# Depth noise from randomly attaching bubbles

I want the standard deviation of the etched depth at a point of a film when gas bubbles land at random, shield the metal for a while and leave. For low coverage and a time long against the residence time, the result is

$$\sigma_h\simeq\sigma_0,\qquad \sigma_0=v\sqrt{\lambda a\langle\tau^2\rangle t}.$$

I derive it from a model in which bubbles may overlap, because that model also gives bounds on the ratio $\sigma_h/\sigma_0$.

## Premises and conventions

1. The film etches straight down at the constant rate $v$ wherever it is uncovered, and at rate zero under a bubble. Etching resumes at rate $v$ as soon as the point is free. The depth $h$ is counted positive into the film, and the film is not etched through within the time $t$.
2. Attachments form a Poisson process in space and time with constant intensity $\lambda$, the number per area and per time. The points I study lie farther from the film edge than a bubble radius.
3. Each bubble masks a disc of area $a$ from its attachment to its detachment. The disc neither moves nor changes size.
4. The residence times $\tau$ are independent of each other and of the places and times of attachment. Their first three moments are finite. Angle brackets denote averages over their distribution.
5. A bubble already present does not hinder another attachment. Where discs overlap, the point is simply masked.
6. The clock starts when the bubble population is already in its steady state, and $h$ is the depth removed from then on.

I write $E$ for the mean over realisations of the whole bubble process. Two abbreviations recur:

$$\nu=\lambda a,\qquad \rho=\nu\langle\tau\rangle .$$

Here $\nu$ is a rate and $\rho$ is a pure number. Low coverage means $\rho\ll1$.

## Step 1: from the surface to one point

Fix a point $\mathbf x$. A bubble covers it if the bubble's centre lies in a disc of area $a$ around $\mathbf x$. Restricting a Poisson process to a region leaves a Poisson process, so the bubbles that hit $\mathbf x$ arrive at rate $\lambda a=\nu$.

Let $N(s)$ be the number of bubbles covering $\mathbf x$ at time $s$. A bubble that arrived a time $u$ earlier is still present with probability $P(\tau>u)$. By the marking theorem for Poisson processes, $N(s)$ is Poisson distributed, with mean

$$E[N]=\nu\int_0^\infty P(\tau>u)\,du=\nu\langle\tau\rangle=\rho .$$

Let $U(s)=1$ if $N(s)=0$, and $U(s)=0$ otherwise. Then

$$h=v\int_0^tU(s)\,ds,\qquad E[U]=e^{-\rho},\qquad E[h]=vt\,e^{-\rho}.$$

The probability that the point is masked at a given time is therefore $1-e^{-\rho}$, which tends to $\rho$ at low coverage.

## Step 2: memory between two times

The variance needs the probability that the point is free at both $s$ and $s+r$, with $r\ge0$. This requires that no bubble covers the point at either time.

First I count the bubbles present at both times. Such a bubble has some age $u$ at time $s$ and lives longer than $u+r$. The mean number is

$$K(r)=\nu\int_0^\infty P(\tau>u+r)\,du=\nu\int_r^\infty P(\tau>w)\,dw=\nu\langle(\tau-r)_+\rangle,$$

where $(y)_+$ is $y$ for $y>0$ and zero otherwise. In particular $K(0)=\rho$, and $K$ does not increase with $r$, so $0\le K(r)\le\rho$.

The mean number present at one or both of the times is $\rho+\rho-K(r)$, since the bubbles present at both must be counted once. This number is again Poisson distributed. Its probability of being zero gives

$$E[U(s)U(s+r)]=e^{-2\rho+K(r)} .$$

Subtracting $E[U]^2=e^{-2\rho}$ leaves the covariance

$$C(r)=e^{-2\rho}\left(e^{K(r)}-1\right).$$

## Step 3: variance of the depth

The variance of a time integral is the double integral of the covariance. Pairs of times separated by $r$ occupy a length $t-r$ on each side of the diagonal, so

$$\sigma_h^2=v^2\int_0^t\!\!\int_0^tC(|s-s'|)\,ds\,ds'
=2v^2e^{-2\rho}\int_0^t(t-r)\left(e^{K(r)}-1\right)dr .$$

This holds for any coverage and any time under the premises. What remains is to compare it with the simple expression $\sigma_0^2$.

## Step 4: replacing the exponential by its argument

The function $e^K-1$ is convex and vanishes at $K=0$. On $0\le K\le\rho$ it therefore lies above its tangent at zero and below its chord:

$$K\le e^K-1\le \frac{e^\rho-1}{\rho}K\le e^\rho K .$$

The last inequality holds because $(e^\rho-1)/\rho$ is the average of $e^u$ over $0\le u\le\rho$. With

$$I_t=2\int_0^t(t-r)K(r)\,dr$$

the variance is enclosed by

$$v^2e^{-2\rho}I_t\le\sigma_h^2\le v^2e^{-\rho}I_t .$$

## Step 5: where the second moment comes from

For the upper bound on $I_t$ I replace $t-r$ by $t$ and extend the integral to infinity. Both changes can only increase it. Exchanging the average and the integral, which is allowed for non-negative integrands, gives

$$I_t\le2t\nu\left\langle\int_0^\tau(\tau-r)\,dr\right\rangle
=2t\nu\left\langle\frac{\tau^2}{2}\right\rangle=\nu t\langle\tau^2\rangle .$$

For the lower bound I first take a bubble with $\tau\le t$. Its contribution to $I_t/\nu$ is

$$2\int_0^\tau(t-r)(\tau-r)\,dr=t\tau^2-\frac{\tau^3}{3}.$$

If $\tau>t$, the integral stops at $t$ instead:

$$2\int_0^t(t-r)(\tau-r)\,dr=t^2\tau-\frac{t^3}{3}
=t\tau^2-\frac{\tau^3}{3}+\frac{(\tau-t)^3}{3}.$$

The additional term is positive. The first expression is thus a lower bound in both cases, and averaging gives

$$I_t\ge\nu\left(t\langle\tau^2\rangle-\frac{\langle\tau^3\rangle}{3}\right).$$

## Result

I insert both bounds and divide by $\sigma_0^2=v^2\nu t\langle\tau^2\rangle$. For $t\ge\langle\tau^3\rangle/(3\langle\tau^2\rangle)$, so that the root is real,

$$e^{-\rho}\sqrt{1-\frac{\langle\tau^3\rangle}{3t\langle\tau^2\rangle}}
\;\le\;\frac{\sigma_h}{\sigma_0}\;\le\;e^{-\rho/2}.$$

Both sides tend to one when $\rho\to0$ and $\langle\tau^3\rangle/(t\langle\tau^2\rangle)\to0$. Hence

$$\boxed{\;\sigma_h\simeq v\left[\lambda a\langle\tau^2\rangle t\right]^{1/2}\;}$$

for $\lambda a\langle\tau\rangle\ll1$ and $t\gg\langle\tau^3\rangle/\langle\tau^2\rangle$. The second condition states what a long time means here. It does not require many bubbles to have hit the point.

The dimensions agree: $\lambda a$ is an inverse time, so $\lambda a\langle\tau^2\rangle t$ is a time squared, and multiplication by $v$ turns its root into a length.

## Reading the second moment

I can split the second moment into mean and scatter:

$$\sigma_0^2=v^2\nu t\langle\tau\rangle^2+v^2\nu t\left(\langle\tau^2\rangle-\langle\tau\rangle^2\right).$$

The first term remains when all bubbles stay equally long. It comes from the random number of hits, whose variance is $\nu t$, each hit costing a depth $v\langle\tau\rangle$. The second term comes from the unequal durations of the hits.

At fixed coverage parameter $\rho$ the same result reads

$$\sigma_0=v\sqrt{\rho t\,\frac{\langle\tau^2\rangle}{\langle\tau\rangle}} .$$

If every residence time is shortened by a factor $k$ while $\lambda$ is raised by $k$, then $\rho$ and the mean depth stay the same, but $\sigma_0$ falls by $\sqrt k$. Many short maskings average out better than few long ones.

## From one point to a map of the film

So far $\sigma_h$ describes one point over many realisations. I also want to know what it says about a depth map of a single film, taken over a region of area $A$.

Take two points separated by $\mathbf d$. A bubble covers both if its centre lies in the overlap of two discs of area $a$ displaced by $\mathbf d$. Call the overlap area $b(\mathbf d)$. Steps 2 to 5 carry over with $K$ replaced by $\lambda b(\mathbf d)\langle(\tau-r)_+\rangle$, which also lies between zero and $\rho$. The upper bound becomes

$$\operatorname{Cov}[h(\mathbf x),h(\mathbf x+\mathbf d)]\le v^2e^{-\rho}\lambda\, b(\mathbf d)\langle\tau^2\rangle t .$$

The overlap area is the integral over $\mathbf y$ of the product of two disc indicators, one at $\mathbf y$ and one at $\mathbf y+\mathbf d$. Integrating over $\mathbf d$ first gives $a$, and integrating over $\mathbf y$ then gives another $a$:

$$\int b(\mathbf d)\,d^2d=a^2 .$$

Let $\bar h$ be the depth averaged over the region. Its variance is the covariance averaged over all pairs of points. Extending the integral over $\mathbf d$ to the whole plane can only increase the bound, so

$$\operatorname{Var}\bar h\le\frac{1}{A}\,v^2e^{-\rho}\lambda\langle\tau^2\rangle t\,a^2
=\sigma_0^2e^{-\rho}\frac{a}{A}.$$

The expected variance within the map is

$$E\left[\frac1A\int_A(h-\bar h)^2\,d^2x\right]=\sigma_h^2-\operatorname{Var}\bar h .$$

For $a\ll A$, together with the conditions of the boxed result, the subtraction vanishes relative to $\sigma_h^2$. The expected variance within one map is then the variance derived for one point.

## Check against a Markov chain

For exponentially distributed residence times with mean $\tau_m$, I can obtain the long-time variance by a separate route. The number $N$ is then a Markov chain: it rises by one at rate $\nu$ and falls by one at rate $N/\tau_m$. I truncate it at $N=11$ by refusing further arrivals there.

Let $Q$ be its generator, with rows summing to zero, and let every row of $\Pi$ be the stationary distribution $\pi$. Since $Q\Pi=\Pi Q=0$ and $\Pi^2=\Pi$, the integrated relaxation is

$$D=\int_0^\infty\left(e^{Qs}-\Pi\right)ds=(\Pi-Q)^{-1}-\Pi .$$

Indeed $\Pi D=0$ and $-QD=1-\Pi$, so $(\Pi-Q)(D+\Pi)=1$. The variance of the free time grows at the rate $2\pi_0D_{00}$.

The route of Step 3 uses $K(r)=\rho e^{-r/\tau_m}$ and gives the growth rate

$$2e^{-2\rho}\int_0^\infty\left(e^{K(r)}-1\right)dr .$$

At $\rho=$ 0.5 the chain gives 0.41949 $\tau_m$ and the integral gives 0.41949 $\tau_m$. At $\rho=$ 0.001 the chain gives 0.001997 $\tau_m$, while the low-coverage formula $\nu\langle\tau^2\rangle=2\rho\tau_m$ gives 0.002000 $\tau_m$.

## Numerical illustration: a titanium film in dilute HF

I treat a model titanium film of thickness 200 nm, etched in dilute HF for 60 s. The kinetic parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| unmasked etch rate $v$ | 2 nm/s |
| attachment rate $\lambda$ | 500 cm⁻² s⁻¹ |
| diameter of the masked disc | 0.1 mm |
| mean residence time $\tau_m$ | 0.5 s |

I also assume an exponential distribution of residence times, for which $\langle\tau^2\rangle=2\tau_m^2$ and $\langle\tau^3\rangle=6\tau_m^3$.

**Conditions.** The masked area is $a=$ 0.00785 mm², and the hit rate at a point is $\nu=$ 0.0393 s⁻¹. The coverage parameter is $\rho=$ 0.0196, so coverage is low. The time $\langle\tau^3\rangle/\langle\tau^2\rangle=3\tau_m$ is 1.50 s, well below the etch time. The unmasked depth $vt=$ 120 nm is less than the film thickness, so no point is etched through.

**Depth noise.** The boxed formula becomes

$$\sigma_0=v\tau_m\sqrt{2\lambda a t},$$

which gives 2.17 nm. The bounds place $\sigma_h$ between 2.120 nm and 2.150 nm. Evaluating the integral of Step 3 for this distribution gives 2.125 nm, inside the bounds. The mean depth is 117.7 nm, so the relative depth noise is 1.8 %.

The depth noise falls further and further below the boxed formula as the coverage parameter grows, and it stays between the two bounds, which close up towards low coverage. The figure shows $\sigma_h/\sigma_0$ against $\rho$ for exponentially distributed residence times, with $\tau_m=$ 0.5 s and $t=$ 60 s held fixed. The vertical line marks the model film at $\rho=$ 0.0196.

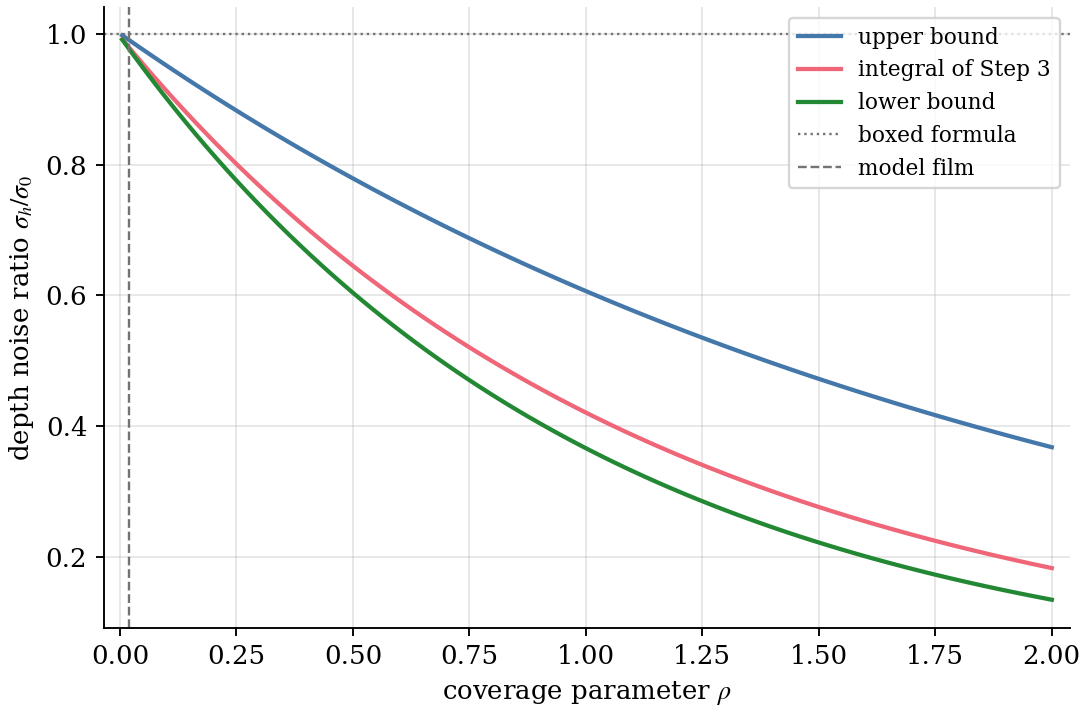

**Shape of the distribution.** A point receives on average 2.36 hits during the etch. It stays free throughout if no bubble covers it at the start and none arrives later, which has probability $e^{-\rho-\nu t}$. This is 9.3 % here. A finite fraction of the surface thus reaches the full depth $vt$, and the depth distribution is not normal, although its standard deviation follows the formula.

**Map.** Over a region of 1 cm², the standard deviation of the averaged depth is at most $\sigma_0e^{-\rho/2}\sqrt{a/A}=$ 0.019 nm. In this model the bubbles therefore roughen the film from place to place far more than they shift its average depth from run to run.